## Revival times of a Morse vibrational packet

### Premises and conventions

1. The nuclei of a diatomic molecule move nonrelativistically on a single potential curve, without rotation and, for $t>0$, without coupling to fields or surroundings. With reduced mass $\mu$ and displacement $q$ from equilibrium, the Hamiltonian is

$$H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dq^2}+V(q),\qquad V(q)=D\left(1-e^{-aq}\right)^2, \tag{1}$$

where $D>0$, $a>0$, and $q$ ranges over the whole real line.

2. The initial state is a normalized superposition of bound eigenstates $|v\rangle$ of $H$. It has no continuum component, and at least three consecutive levels are occupied.

3. Energies are measured from the potential minimum and written $E_v=hc\,G(v)$. The term value $G$ and the constants $\omega_e$ and $\omega_ex_e$ are wavenumbers, so level $v$ acquires the phase factor $\exp[-2\pi i\,cG(v)t]$. Vectors that differ by an overall phase describe the same state.

### The bound spectrum

For an energy $E<D$, introduce the dimensionless quantities

$$\lambda=\frac{\sqrt{2\mu D}}{\hbar a},\qquad s=\frac{\sqrt{2\mu(D-E)}}{\hbar a},\qquad z=2\lambda e^{-aq}.$$

Then $d/dq=-az\,d/dz$. In units of $\hbar^2a^2/2\mu$ the potential is $(\lambda-z/2)^2$ and the energy is $\lambda^2-s^2$, so the eigenvalue equation becomes

$$z^2\psi''+z\psi'+\left(\lambda z-\frac{z^2}{4}-s^2\right)\psi=0. \tag{2}$$

As $z\to0$, that is $q\to+\infty$, the solutions behave as $z^{\pm s}$, and normalizability selects $z^{s}$ with $s>0$. Substituting $\psi=z^se^{-z/2}w(z)$ in (2) gives Kummer's equation,

$$zw''+(2s+1-z)\,w'+\left(\lambda-s-\tfrac12\right)w=0.$$

Its solution regular at the origin is ${}_1F_1(s+\tfrac12-\lambda;\,2s+1;\,z)$. At large $z$ this function grows as $e^z$ times a power of $z$, which makes $\psi$ diverge, unless the series terminates. Termination requires $\lambda-s-\tfrac12=v$ with $v=0,1,2,\dots$, and $s>0$ restricts the levels to $v<\lambda-\tfrac12$. Inserting $s=\lambda-(v+\tfrac12)$ in the energy yields

$$E_v=\frac{\hbar^2a^2}{2\mu}\left[2\lambda\left(v+\tfrac12\right)-\left(v+\tfrac12\right)^2\right].$$

In wavenumbers this reads

$$G(v)=\omega_e\left(v+\tfrac12\right)-\omega_ex_e\left(v+\tfrac12\right)^2, \tag{3}$$

with

$$\omega_e=\frac{a}{2\pi c}\sqrt{\frac{2D}{\mu}},\qquad \omega_ex_e=\frac{\hbar^2a^2}{2\mu hc},\qquad \lambda=\frac{\omega_e}{2\omega_ex_e},\qquad D=\frac{hc\,\omega_e^2}{4\omega_ex_e}. \tag{4}$$

### Two time scales

Choose an occupied level $v_0$ as the reference and write $v=v_0+k$. Both $v_0$ and $k$ are integers. Multiplying out the square in (3) gives

$$G(v_0+k)=G(v_0)+\left[\omega_e-2\omega_ex_e\left(v_0+\tfrac12\right)\right]k-\omega_ex_e\,k^2. \tag{5}$$

No term has been dropped: $G$ is a quadratic polynomial, and its third and higher derivatives vanish.

Define the classical period by $T_{\rm cl}=h/E'(v_0)$ and the revival time by $T_{\rm rev}=2h/|E''(v_0)|$, where primes now denote derivatives with respect to $v$. With these conventions the linear and quadratic terms of (5) each turn the phase of the level $k=1$ through one full cycle in the corresponding time. Since $E''=-2hc\,\omega_ex_e$,

$$\boxed{T_{\rm cl}=\frac{1}{c\left[\omega_e-2\omega_ex_e\left(v_0+\tfrac12\right)\right]},\qquad T_{\rm rev}=\frac{1}{c\,\omega_ex_e}.} \tag{6}$$

The period $T_{\rm cl}$ lengthens as $v_0$ rises, whereas $T_{\rm rev}$ is independent of $v_0$. By (4) their ratio is

$$\frac{T_{\rm rev}}{T_{\rm cl}}=2\lambda-2v_0-1, \tag{7}$$

which is positive for every bound level.

Let the initial state be $\sum_k b_k|v_0+k\rangle$, with populations $p_k=|b_k|^2$ that sum to one. Attach to each level its phase factor, use (5) and (6), and remove the overall factor $\exp[-2\pi i\,cG(v_0)t]$. The state at time $t$ is then

$$|\Psi(t)\rangle=\sum_k b_k\exp\left[-2\pi i\left(\frac{k\,t}{T_{\rm cl}}-\frac{k^2t}{T_{\rm rev}}\right)\right]|v_0+k\rangle. \tag{8}$$

The two terms in the exponent have opposite signs because the level spacing decreases with $v$.

### The period of the classical orbit

A classical particle of energy $E=\varepsilon D$, with $0<\varepsilon<1$, oscillates between the turning points $q_\mp$ at which $e^{-aq}=1\pm\sqrt\varepsilon$. The substitution $e^{-aq}=1+\sqrt\varepsilon\cos\varphi$ maps this interval onto $0\le\varphi\le\pi$ and gives

$$E-V=D\varepsilon\sin^2\varphi,\qquad dq=\frac{\sqrt\varepsilon\,\sin\varphi\,d\varphi}{a\left(1+\sqrt\varepsilon\cos\varphi\right)}.$$

The period is therefore

$$T(E)=2\int_{q_-}^{q_+}\frac{dq}{\sqrt{2(E-V)/\mu}}=\frac2a\sqrt{\frac{\mu}{2D}}\int_0^\pi\frac{d\varphi}{1+\sqrt\varepsilon\cos\varphi}=\frac{1}{c\,\omega_e\sqrt{1-\varepsilon}},$$

where the last step uses the value $\pi/\sqrt{1-\varepsilon}$ of the integral and the expression for $\omega_e$ in (4). At $E=E_{v_0}$,

$$\sqrt{1-\varepsilon}=\frac{s}{\lambda}=1-\frac{2\omega_ex_e}{\omega_e}\left(v_0+\tfrac12\right).$$

Hence $T(E_{v_0})=T_{\rm cl}$: the time defined by the slope of the spectrum is the period of the classical orbit at the energy of the reference level.

### Dephasing

To separate the periodic motion from the effect of the quadratic phase, define the reference packet

$$|\Phi(\theta)\rangle=\sum_k b_k\,e^{-ik\theta}\,|v_0+k\rangle. \tag{9}$$

It is $2\pi$-periodic in $\theta$, and $|\Phi(0)\rangle=|\Psi(0)\rangle$. Without the quadratic term, (8) would equal $|\Phi(2\pi t/T_{\rm cl})\rangle$ and would repeat with period $T_{\rm cl}$. Adding $\pi$ to $\theta$ thus shifts the reference motion by half a period.

The agreement of the true state with the reference motion is measured by their squared overlap. The eigenstates are orthonormal and the linear phases cancel, so

$$W(t)\equiv\left|\langle\Phi(2\pi t/T_{\rm cl})|\Psi(t)\rangle\right|^2=\left|\sum_k p_k\,e^{2\pi ik^2t/T_{\rm rev}}\right|^2=\sum_{k,l}p_kp_l\cos\frac{2\pi(k^2-l^2)t}{T_{\rm rev}}. \tag{10}$$

Let $\Delta^2=\sum_kp_kk^4-\left(\sum_kp_kk^2\right)^2$ be the variance of $k^2$. It is positive, since three consecutive integers cannot have the same square. Expanding the square shows that $\sum_{k,l}p_kp_l(k^2-l^2)^2=2\Delta^2$. The inequality $\cos y\ge1-y^2/2$, applied to each term of (10), then gives

$$W(t)\ge1-\left(\frac{t}{T_{\rm d}}\right)^2,\qquad T_{\rm d}=\frac{T_{\rm rev}}{2\pi\Delta}. \tag{11}$$

The right side of the inequality is also the Taylor expansion of $W$ through order $t^2$. The dephasing time $T_{\rm d}$ therefore sets the time scale of the initial departure from the reference motion. Unlike $T_{\rm rev}$, it depends on the populations.

### The first re-formation

We say that the packet has *re-formed* at time $t$ if $|\Psi(t)\rangle=e^{i\chi}|\Phi(\theta)\rangle$ for some real $\chi$ and $\theta$, so that the state is a single copy of the reference packet at some point of its cycle. Write $\theta=2\pi t/T_{\rm cl}+\delta$. Comparing the coefficients in (8) and (9) turns the condition into

$$\frac{2\pi k^2t}{T_{\rm rev}}\equiv\chi-k\delta\pmod{2\pi} \tag{12}$$

for every occupied $k$.

**Necessity.** By premise 2, the congruence must hold for three consecutive values $k-1$, $k$, $k+1$. Add the two outer congruences and subtract twice the middle one. The right side cancels, and $(k+1)^2-2k^2+(k-1)^2=2$ on the left, so $4\pi t/T_{\rm rev}\equiv0\pmod{2\pi}$. A re-formation at positive time must therefore occur at

$$t=\frac m2\,T_{\rm rev},\qquad m=1,2,3,\dots \tag{13}$$

**Sufficiency.** At these times the quadratic phase factor is $e^{i\pi mk^2}$. The product $k(k+1)$ is even for every integer $k$, and so

$$e^{i\pi mk^2}=e^{-i\pi mk}.$$

The quadratic phase has become a linear one, and (12) is satisfied with $\chi=0$ and $\delta=m\pi$. Thus

$$\left|\Psi\left(\tfrac m2T_{\rm rev}\right)\right\rangle=|\Phi(\theta_m)\rangle,\qquad\theta_m=\pi m\,\frac{T_{\rm rev}}{T_{\rm cl}}+m\pi. \tag{14}$$

The first term of $\theta_m$ is the angle that the reference motion has accumulated, and the second is an additional shift. The case $m=1$ shows that the packet first re-forms at

$$\boxed{t=\frac{T_{\rm rev}}{2}=\frac{1}{2c\,\omega_ex_e},\qquad|\Psi(t)\rangle=\left|\Phi\left(2\pi\,\frac{t+T_{\rm cl}/2}{T_{\rm cl}}\right)\right\rangle.} \tag{15}$$

It is shifted by half a classical period relative to the reference motion. For $m=2$ the shift is a whole period, so $T_{\rm rev}$ is the first time at which the packet re-forms in step with that motion.

**Absence of cubic dephasing.** At a time $\tau$ away from any re-formation, (8) and (14) give

$$\left|\Psi\left(\tfrac m2T_{\rm rev}+\tau\right)\right\rangle=\sum_kb_k\,e^{-ik(\theta_m+2\pi\tau/T_{\rm cl})}\,e^{2\pi ik^2\tau/T_{\rm rev}}\,|v_0+k\rangle. \tag{16}$$

The squared overlap of this state with $|\Phi(\theta_m+2\pi\tau/T_{\rm cl})\rangle$ is $W(\tau)$, whatever the value of $m$. Because (5) contains no term in $k^3$, no residual phase builds up from one re-formation to the next. Each is complete, for any populations allowed by premise 2.

**Halfway to the first re-formation.** At $t=T_{\rm rev}/4$ the quadratic factor $e^{i\pi k^2/2}$ equals $1$ for even $k$ and $i$ for odd $k$. Both cases are contained in

$$e^{i\pi k^2/2}=\frac{e^{i\pi/4}+e^{-i\pi/4}(-1)^k}{\sqrt2}.$$

With $\theta=\pi T_{\rm rev}/(2T_{\rm cl})$, the state is consequently

$$\left|\Psi\left(\tfrac14T_{\rm rev}\right)\right\rangle=\frac{e^{i\pi/4}|\Phi(\theta)\rangle+e^{-i\pi/4}|\Phi(\theta+\pi)\rangle}{\sqrt2}. \tag{17}$$

This is a superposition of two copies half a period apart, and by (13) it cannot be written as a single copy.

### Return to the initial state

A re-formed packet coincides with the initial one if it is also at the initial point of its cycle. The return probability follows from (8):

$$P(t)=|\langle\Psi(0)|\Psi(t)\rangle|^2=\left|\sum_kp_k\exp\left[-2\pi i\left(\frac{k\,t}{T_{\rm cl}}-\frac{k^2t}{T_{\rm rev}}\right)\right]\right|^2. \tag{18}$$

Inserting (7) in (14) gives

$$\theta_m=2\pi m(\lambda-v_0)\equiv2\pi m\lambda\pmod{2\pi}.$$

The point of the cycle at which the packet re-forms is thus fixed by the ratio of $\omega_e$ to $\omega_ex_e$ and does not depend on the choice of $v_0$. Now $P=1$ requires a re-formation, and with adjacent levels occupied it further requires $\theta_m\equiv0$. Hence, for $t>0$, $P(t)=1$ if and only if $t=mT_{\rm rev}/2$ and $m\lambda$ is an integer.

For general $\lambda$, let $n_m$ be an integer nearest to $m\lambda$ and set $\tau_m=(n_m-m\lambda)T_{\rm cl}$, so that $|\tau_m|\le T_{\rm cl}/2$. With $\tau=\tau_m$ the linear phase in (16) is a multiple of $2\pi$ for every $k$. By (7), this happens at the time

$$t_m=\tfrac m2T_{\rm rev}+\tau_m=\left[n_m-m\left(v_0+\tfrac12\right)\right]T_{\rm cl}, \tag{19}$$

and (11) bounds the return probability there:

$$P(t_m)=W(\tau_m)\ge1-\left(\frac{\tau_m}{T_{\rm d}}\right)^2\ge1-\left(\frac{T_{\rm cl}}{2T_{\rm d}}\right)^2. \tag{20}$$

For odd $m$ the time $t_m$ is a half-odd multiple of $T_{\rm cl}$, and for even $m$ it is a whole multiple. This alternation is the half-period shift of (15) as it appears in the return probability.

### Numerical illustration

As a model for a packet in the B state of $\mathrm{I_2}$ near $v_0$ = 10, take a Morse oscillator formed by two atoms of mass 126.9 amu each, with the assumed constants $\omega_e$ = 125 cm⁻¹ and $\omega_ex_e$ = 0.75 cm⁻¹. Assume populations $p_k\propto\exp(-k^2/2\sigma^2)$ for $|k|\le6$ and zero otherwise, with an assumed width $\sigma$ = 1.5. All the results below belong to this model.

Equation (4) gives $\lambda$ = 83.33, $D/hc$ = 5208 cm⁻¹ and $a$ = 1.68 Å⁻¹. The highest bound level is $v$ = 82, so all the occupied levels are bound. The slope of the spectrum at $v_0$ is 109.25 cm⁻¹, and (6) and (15) give

- a classical period $T_{\rm cl}$ = 305.3 fs,
- a revival time $T_{\rm rev}$ = 44.48 ps, or 145.67 periods,
- a first re-formation at $T_{\rm rev}/2$ = 22.24 ps.

The populations give $\Delta$ = 3.18, so the dephasing time is $T_{\rm d}$ = 2.23 ps, or 7.3 periods. The sum (18) takes the following values.

| Time | $t/T_{\rm cl}$ | $t$ (ps) | $P(t)$ |
|---|---|---|---|
| One period | 1 | 0.305 | 0.982 |
| Ten periods | 10 | 3.053 | 0.458 |
| Half-odd multiple of $T_{\rm cl}$ nearest $T_{\rm rev}/4$ | 36.5 | 11.144 | 0.500 |
| $t_1-T_{\rm cl}/2$ | 72 | 21.983 | 9.3 × 10⁻¹⁰ |
| $t_1$ | 72.5 | 22.136 | 0.9979 |
| $T_{\rm rev}/2$ | 72.83 | 22.238 | 5.2 × 10⁻⁵ |
| $t_2$ | 146 | 44.577 | 0.9979 |
| $t_3$ | 218.5 | 66.713 | 1.0000 |

After ten periods, dephasing has reduced the return probability to less than one half. Near $T_{\rm rev}/4$ it is close to one half when one of the two copies in (17) passes the initial point of the cycle.

How does the packet pass from dephasing to its first re-formation? The figure shows, for $\sigma$ = 1.5 and $T_{\rm rev}$ = 44.48 ps, the squared overlap $W(t)$ of the state with the reference packet $|\Phi(2\pi t/T_{\rm cl})\rangle$, together with its squared overlap with the copy shifted by half a period, $|\Phi(2\pi t/T_{\rm cl}+\pi)\rangle$. The first falls from unity on the scale $T_{\rm d}$ = 2.23 ps, both are close to one half at $T_{\rm rev}/4$ = 11.12 ps, and at $T_{\rm rev}/2$ the second reaches unity while $W$ nearly vanishes.

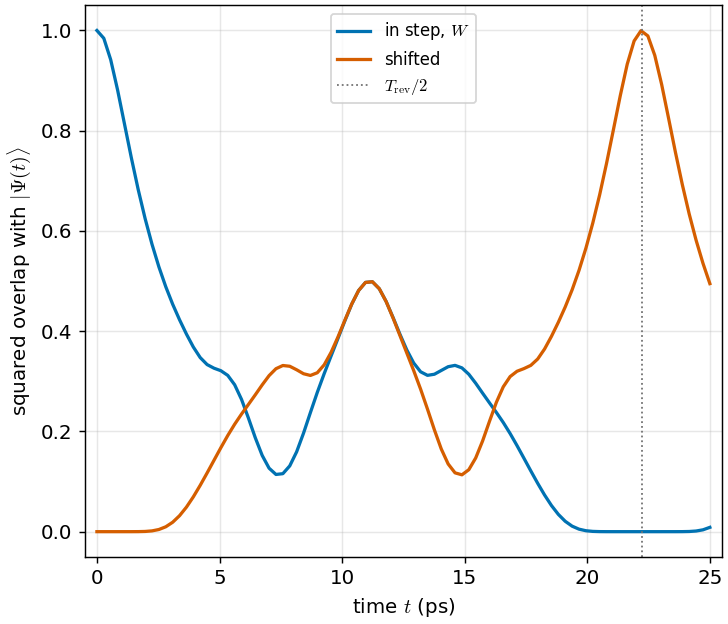

At $T_{\rm rev}/2$ the packet has re-formed completely, yet $P$ is small, because the packet stands 0.333 of a cycle beyond its initial point. It passed that point 102 fs earlier, at the half-odd multiple $t_1$ of the period, where $P$ = 0.9979, above the general lower bound 0.9953 of (20). Near $T_{\rm rev}$ the corresponding return occurs at the whole multiple $t_2$. The assumed constants make $3\lambda$ an integer, so $t_3=3T_{\rm rev}/2$, and the model packet recovers its initial state with unit probability after 66.7 ps.